Dear colleague,

For your nanotube dot, with one electron in four degenerate states, the threshold exponents of the auxiliary boson and fermion are α_b = 3/4 and α_f = 1/4. They are the case N = 4, n_f = 1 of

α_b = 1 − n_f²/N,   α_f = (2n_f − n_f²)/N,   (1)

where N is the degeneracy and n_f the total mean occupancy of the dot. Equation (1) follows from the phase shift by the X-ray edge argument and, independently, to order 1/N from the phase fluctuations of the boson.

Model and definitions

I take a model dot with N states, or flavours, m = 1, …, N, of equal energy ε_f. For the nanotube these are two spin times two valley states, assumed degenerate and conserved in tunnelling. An infinite repulsion forbids a second electron. Each flavour tunnels with amplitude V into its own channel, a flat band of half-width D and density of states ρ₀, and I write Γ = πρ₀V². The band is wide, so I drop terms that vanish as D grows. The temperature is zero, ħ = 1, and single-particle energies are measured from the Fermi level.

A boson operator b† creates the empty dot, and a fermion operator f_m† creates the dot holding flavour m. With c_m = Σ_k c_km, the Hamiltonian is

H = Σ_km ε_k c_km† c_km + ε_f Σ_m f_m† f_m + V Σ_m (f_m† b c_m + c_m† b† f_m).   (2)

It conserves Q = b†b + Σ_m f_m† f_m. Your dot is the sector Q = 1, where the ground-state occupancy n_f = ⟨Σ_m f_m† f_m⟩ lies between 0 and 1. In the sector Q = 0 the ground state is the undisturbed Fermi sea |0⟩. With E₁ the ground-state energy at Q = 1, the boson propagator in imaginary time τ is

G_b(τ) = ⟨0| b exp[−τ(H − E₁)] b† |0⟩ = ∫₀^∞ A_b(ω) exp(−ωτ) dω,   (3)

and G_f and A_f are defined likewise with f_m in place of b. Thus A_b is the distribution of energy above the ground state after you suddenly open the tunnel barriers of an empty dot. A_f is the same distribution for a dot prepared with one electron.

The exponents are defined by A ∝ ω^(−α) as ω → 0 from above. By (3) this corresponds to G ∝ τ^(−x) at long times, with x = 1 − α.

First derivation: the X-ray edge argument

I take the ground state at Q = 1 to be a nondegenerate, flavour-symmetric local Fermi liquid. At low energy the dot then acts on each channel as a potential scatterer with phase shift δ. The Friedel sum rule equates the charge displaced in a channel to δ/π. For a wide flat band the displaced charge is that on the dot, so

δ = πn_f/N.   (4)

Applying b† or f_m† to |0⟩ therefore switches the phase shift suddenly from zero to δ in all N channels.

Consider one channel, with its spectrum linearised into levels k of equal spacing s. By the bosonisation identities for a filled sea, the particle–hole operators

a_j† = (1/√j) Σ_k c_(k+j)† c_k,   j = 1, 2, …,

obey Bose commutation relations, and the kinetic energy at fixed particle number is Σ_j s j a_j† a_j. A phase shift δ lowers each level by sδ/π. In the linearised channel a short-ranged potential shifts each level by its diagonal matrix element, so the required potential is −(sδ/π)ψ†ψ, with ψ = Σ_k c_k. Apart from terms fixed by the particle number, the channel Hamiltonian is

H_ch = Σ_j [s j a_j† a_j − (sδ/π) √j (a_j + a_j†)].   (5)

Completing the square shows that its ground state is the coherent state in which a_j has the eigenvalue (δ/π)/√j.

The initial states are coherent too. In the undisturbed sea a_j has the eigenvalue zero. Since [a_j, ψ†] = ψ†/√j, the sea with one electron added at the position of the dot has the eigenvalue 1/√j. Both cases read p/√j, where p = 0 or 1 counts the added electrons.

The state b†|0⟩ adds no electron and has p = 0 in every channel. The state f_m†|0⟩ adds one electron of flavour m. Because H conserves the electron number of each flavour, I represent this state at low energy by p = 1 in channel m and p = 0 in the others. Measured from the new ground state, mode j of a channel is then displaced by κ/√j, with

κ = p − δ/π.   (6)

This κ is the charge that has to leave the neighbourhood of the dot in that channel: p is supplied and n_f/N stays.

A mode displaced by κ/√j holds a Poisson distribution of quanta with mean κ²/j, each of energy js. Averaging exp(−τ × energy) over this distribution gives the factor

exp[−(κ²/j)(1 − exp(−jsτ))].

I cut off the modes with the weight exp(−jsτ₀), where 1/τ₀ is the energy up to which the Fermi-liquid description is taken to hold. The series of the logarithm then gives

Σ_j (1/j) exp(−jsτ₀) [1 − exp(−jsτ)] = ln[(1 − exp(−s(τ + τ₀)))/(1 − exp(−sτ₀))].   (7)

For long leads, s → 0, this becomes ln(1 + τ/τ₀), and the channel contributes (1 + τ/τ₀)^(−κ²) to G. The factors of the N channels multiply, which yields Hopfield's rule

x = Σ_m κ_m².   (8)

For the boson all N channels have κ = −n_f/N. For the fermion one channel has κ = 1 − n_f/N and the other N − 1 have κ = −n_f/N. Hence

x_b = N(n_f/N)² = n_f²/N,
x_f = (1 − n_f/N)² + (N − 1)(n_f/N)² = 1 − 2n_f/N + n_f²/N.   (9)

With α = 1 − x, these are the exponents (1).

Second derivation: phase fluctuations at large N

Now I let N grow at fixed γ = NΓ/π. To have a saddle point with small fluctuations, I also take Q of order N and calculate the propagators for the step from Q to Q + 1, again with the threshold energy removed. The limit Q/N → 0 is taken at the end.

In the imaginary-time path integral with weight exp(−S), a multiplier λ fixes Q through the term λ(b†b + Σ_m f_m† f_m − Q) in the Lagrangian. Write b = r exp(iθ) and f_m = χ_m exp(iθ). The phase θ drops out of the tunnelling term. The time derivatives replace λ by λ + u, where u = i dθ/dτ, up to a total derivative. The propagators become

G_b(τ) ∝ ⟨r(τ) r(0) P⟩,   G_f(τ) ∝ ⟨χ_m(τ) χ_m†(0) P⟩,
P = exp[iθ(τ) − iθ(0)] = exp(∫₀^τ u dτ′).   (10)

Since the Lagrangian now contains −uQ, inserting P is the same as raising Q by one between the times 0 and τ.

At the saddle point r is constant and u = 0. Each flavour is a resonant level at ξ = ε_f + λ with half-width Δ = Γr². I write z = ξ + iΔ, and in this derivation δ stands for arg z. The energy of one flavour is −1/π times the integral of arg(z − ε) over −D < ε < 0. Doing the integral and adding the constraint term gives

E = (N/π)[ξδ + Δ ln(|z|/D) − Δ] + (ξ − ε_f)(Δ/Γ − Q).   (11)

Stationarity in ξ gives n + r² = Q, where n = Nδ/π is the number of fermions on the dot. Stationarity in Δ gives ξ + γ ln(|z|/D) = ε_f. These two conditions are the imaginary and real parts of

z + γ ln(z/D) = ε_f + iπγQ/N.   (12)

Differentiating gives dz/z = (iπγ/N) dQ/(γ + z), and the imaginary part of dz/z is dδ. To order 1/N, a unit increase of Q therefore changes δ by

η₀ = πn′/N,   where n′ = dn/dQ = Re[γ/(γ + z)].   (13)

For the fluctuations, replace r by r(1 + v). Each flavour is then perturbed by

W = u χ†χ + v rV(χ†c + c†χ).

I use real scattering states normalised per unit energy and call the one at the Fermi level |F⟩. Its weight on the dot is ⟨χ|F⟩² = ρ = Δ/(π|z|²). Its eigenvalue equation at zero energy gives rV⟨c|F⟩ = −ξ⟨χ|F⟩. The matrix element of W at the Fermi level is therefore

W_F = ρ(u − 2ξv) = −η/π,   (14)

where η = (2ξΔv − Δu)/|z|² is the first-order change of arg z when ξ changes by u and Δ by 2Δv.

Next I integrate out the fermions to second order in W. At Matsubara frequency ν, a particle–hole pair of energy Ω contributes −Ω/(Ω² + ν²) times W(ν)W(−ν) to the action, where W is the matrix element that creates the pair. At low energy there are Ω dΩ pairs per flavour in the interval dΩ. Subtracting the static value leaves

∫₀^∞ Ω [1/Ω − Ω/(Ω² + ν²)] dΩ = π|ν|/2.

This integral converges on the scale Ω ∼ |ν|, so the coefficient of |ν| contains the matrix element at the Fermi level. With (14) and N flavours, the Gaussian action is

S = S_static + (N/2π) ∫ (dν/2π) |ν| η(ν) η(−ν),   (15)

up to terms that vanish faster than |ν|. Here S_static is the time integral of the second-order expansion of (11).

Collect the fields into y = (u, v) and write S = ½ ∫ (dν/2π) y(−ν)·K y(ν), with K = K₀ + |ν|K₁. The kernel K is of order N, so y is of order 1/√N. The source in (10) is P = exp(∫ J·y dτ′), with J = (B, 0), where B equals 1 between 0 and τ and vanishes elsewhere. The Gaussian average is

ln⟨P⟩ = ½ ∫ (dν/2π) J(−ν)·K⁻¹J(ν),
K⁻¹ = K₀⁻¹ − |ν| K₀⁻¹K₁K₀⁻¹ + ….   (16)

The first term of K⁻¹ gives a contribution proportional to τ, which belongs to the threshold energy and is removed. The same holds for the constant shift of ⟨u⟩ that the cubic terms of the action produce at order 1/N.

In the second term, K₀⁻¹J is the static response to a unit increase of Q, and by (13) this response has η = η₀B. The second term is thus minus the |ν| part of (15), evaluated at η = η₀B. The transform of B obeys |B(ν)|² = 2(1 − cos ντ)/ν². With a cutoff exp(−|ν|τ₀), where 1/τ₀ now bounds the range of (15), I obtain

ln⟨P⟩ = −(Nη₀²/π²) ∫₀^∞ exp(−ντ₀)(1 − cos ντ) dν/ν = −(n′²/2N) ln(1 + τ²/τ₀²).   (17)

The phase correlator ⟨P⟩ therefore decays as τ^(−n′²/N). The |ν| term in K⁻¹ makes the correlations of y fall as 1/τ², which has a finite integral at long times. The amplitudes r(τ) and r(0) in (10) consequently change the prefactor of G_b and leave this power as it is.

For the fermion, the saddle point gives ⟨χ(τ)χ†(0)⟩ = ρ/τ at long times. There are three corrections at order 1/N. The first is the factor ⟨P⟩. The second is the self-energy of χ, which has a static part and a part from the exchange of one fluctuation. The latter falls as (1/τ²)(1/τ), so the self-energy is finite at the Fermi level and changes the coefficient of 1/τ without adding a logarithm.

The third correction is the scattering of χ from the mean displacement K⁻¹J caused by P, for which W_F = −η₀/π inside the interval. The fermion propagates from 0 to τ′, scatters, and propagates on to τ. Integrating over τ′ from τ₀ to τ − τ₀ gives, for τ ≫ τ₀,

−ρW_F ∫ dτ′/[τ′(τ − τ′)] = (ρ/τ)(2η₀/π) ln(τ/τ₀).   (18)

Since η₀/π = n′/N, the corrections combine into

G_f ∝ (1/τ)[1 + (2n′/N − n′²/N) ln(τ/τ₀)].

Reading the bracket as the first order of a power law, I find

x_b = n′²/N,   x_f = 1 − 2n′/N + n′²/N.   (19)

Finally let Q/N → 0. By (12), z tends to the positive root T₀ of T₀ + γ ln(T₀/D) = ε_f, which is unique because the left side rises monotonically. By (13), n′ tends to γ/(γ + T₀), independent of Q. As n vanishes at Q = 0, it equals Qγ/(γ + T₀) in this limit, and at Q = 1

n_f = γ/(γ + T₀) = n′.   (20)

With (20), the powers (19) become those of (9), and (1) follows to order 1/N. In particular, the decay power of the boson phase correlator is n_f²/N.

What each route assumes

Both routes assume the model (2): equivalent conserved flavours, one channel per flavour, infinite repulsion, a wide flat band and zero temperature. Both concern times τ ≫ τ₀, or energies ω ≪ 1/τ₀, with the leads made infinitely long first.

The first route assumes that the ground state is a local Fermi liquid obeying the Friedel sum rule. It also assumes that b†|0⟩ and f_m†|0⟩ contain, with nonzero amplitude, the coherent states of the same charges that I used to represent them. It makes no expansion in V or in 1/N. Under these premises (1) holds at N = 4 as it stands, with n_f as an input that the argument does not calculate.

The second route uses neither the Fermi-liquid premise nor Hopfield's rule. There n = Nδ/π comes from stationarity, and the logarithm comes from the fluctuation kernel. It assumes instead a flavour-symmetric saddle point, an expansion about it in 1/N, and that the logarithm in G_f is the first term of a power law. It further assumes that the coefficient of 1/N, taken at Q/N → 0, applies to the step from Q = 0 to Q = 1.

The second route supplies n_f at large N through (20), but leaves the terms of order 1/N² in the exponents undetermined. That these terms vanish when the exponents are expressed through the true occupancy is a result of the first route. The values for N = 4 therefore rest on the first route, and the second checks the coefficients of 1/N.

The benchmark for your dot

Suppose that each channel is the even combination of two equally coupled leads. The odd combination is then unscattered, and the transmission per flavour is |exp(2iδ) − 1|²/4 = sin²δ. For N = 4 the Landauer formula gives a zero-temperature linear conductance of (4e²/h) sin²δ. This rises monotonically over the allowed range 0 ≤ δ ≤ π/4, so within the model a conductance reading fixes n_f and both exponents. In the one-electron limit and at two lower occupancies, (1) and (4) give:

n_f = 1: conductance 2.00 e²/h, α_b = 0.75, α_f = 0.25
n_f = 0.8: conductance 1.38 e²/h, α_b = 0.84, α_f = 0.24
n_f = 0.6: conductance 0.82 e²/h, α_b = 0.91, α_f = 0.21

By a conserving T-matrix approximation I mean a self-consistent scheme whose self-energies derive from one generating functional containing the repeated scattering of conduction electrons off the auxiliary particles. To agree with (1) at n_f = 1, its A_b must grow by a factor of 5.62 and its A_f by a factor of 1.78 for each decade by which ω falls towards the threshold.

Two further tests follow from the difference and the sum of the exponents:

n_f = (N/2)(1 + α_f − α_b),   α_b + α_f − 1 = 2n_f(1 − n_f)/N.   (21)

The first requires the occupancy read from the two slopes to equal the occupancy computed in the same calculation. The second shows that a scheme which forces α_b + α_f = 1 can agree with (1) at n_f = 1, yet must disagree for 0 < n_f < 1. The benchmark therefore needs an occupancy below one as well: at n_f = 0.6, the sum of the two exponents has to exceed 1 by 0.12.

The sum α_b + α_f arches above 1 and meets it only at n_f = 0 and n_f = 1, with its largest excess, 0.125, at n_f = 1/2. I plot it against the occupancy for N = 4, together with the two exponents (1): as the dot fills, α_b falls from 1 to 3/4 and α_f rises from 0 to 1/4. The vertical line marks n_f = 0.6, where the excess is close to its maximum.

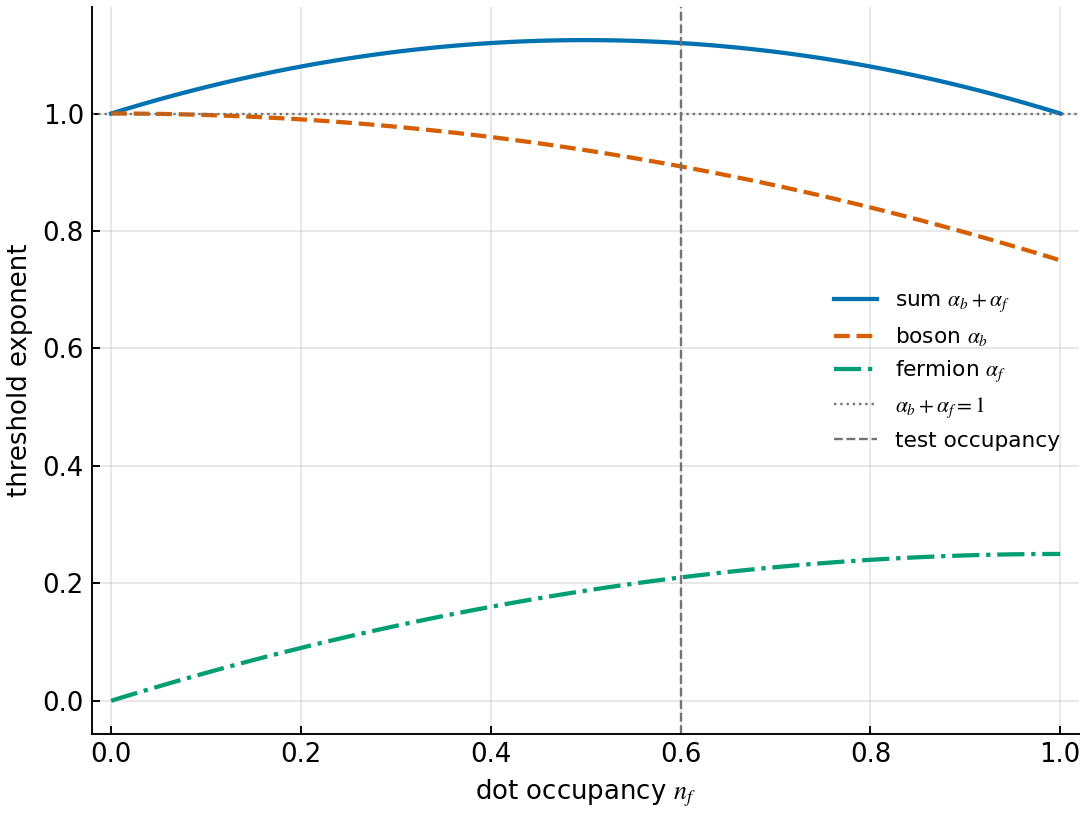

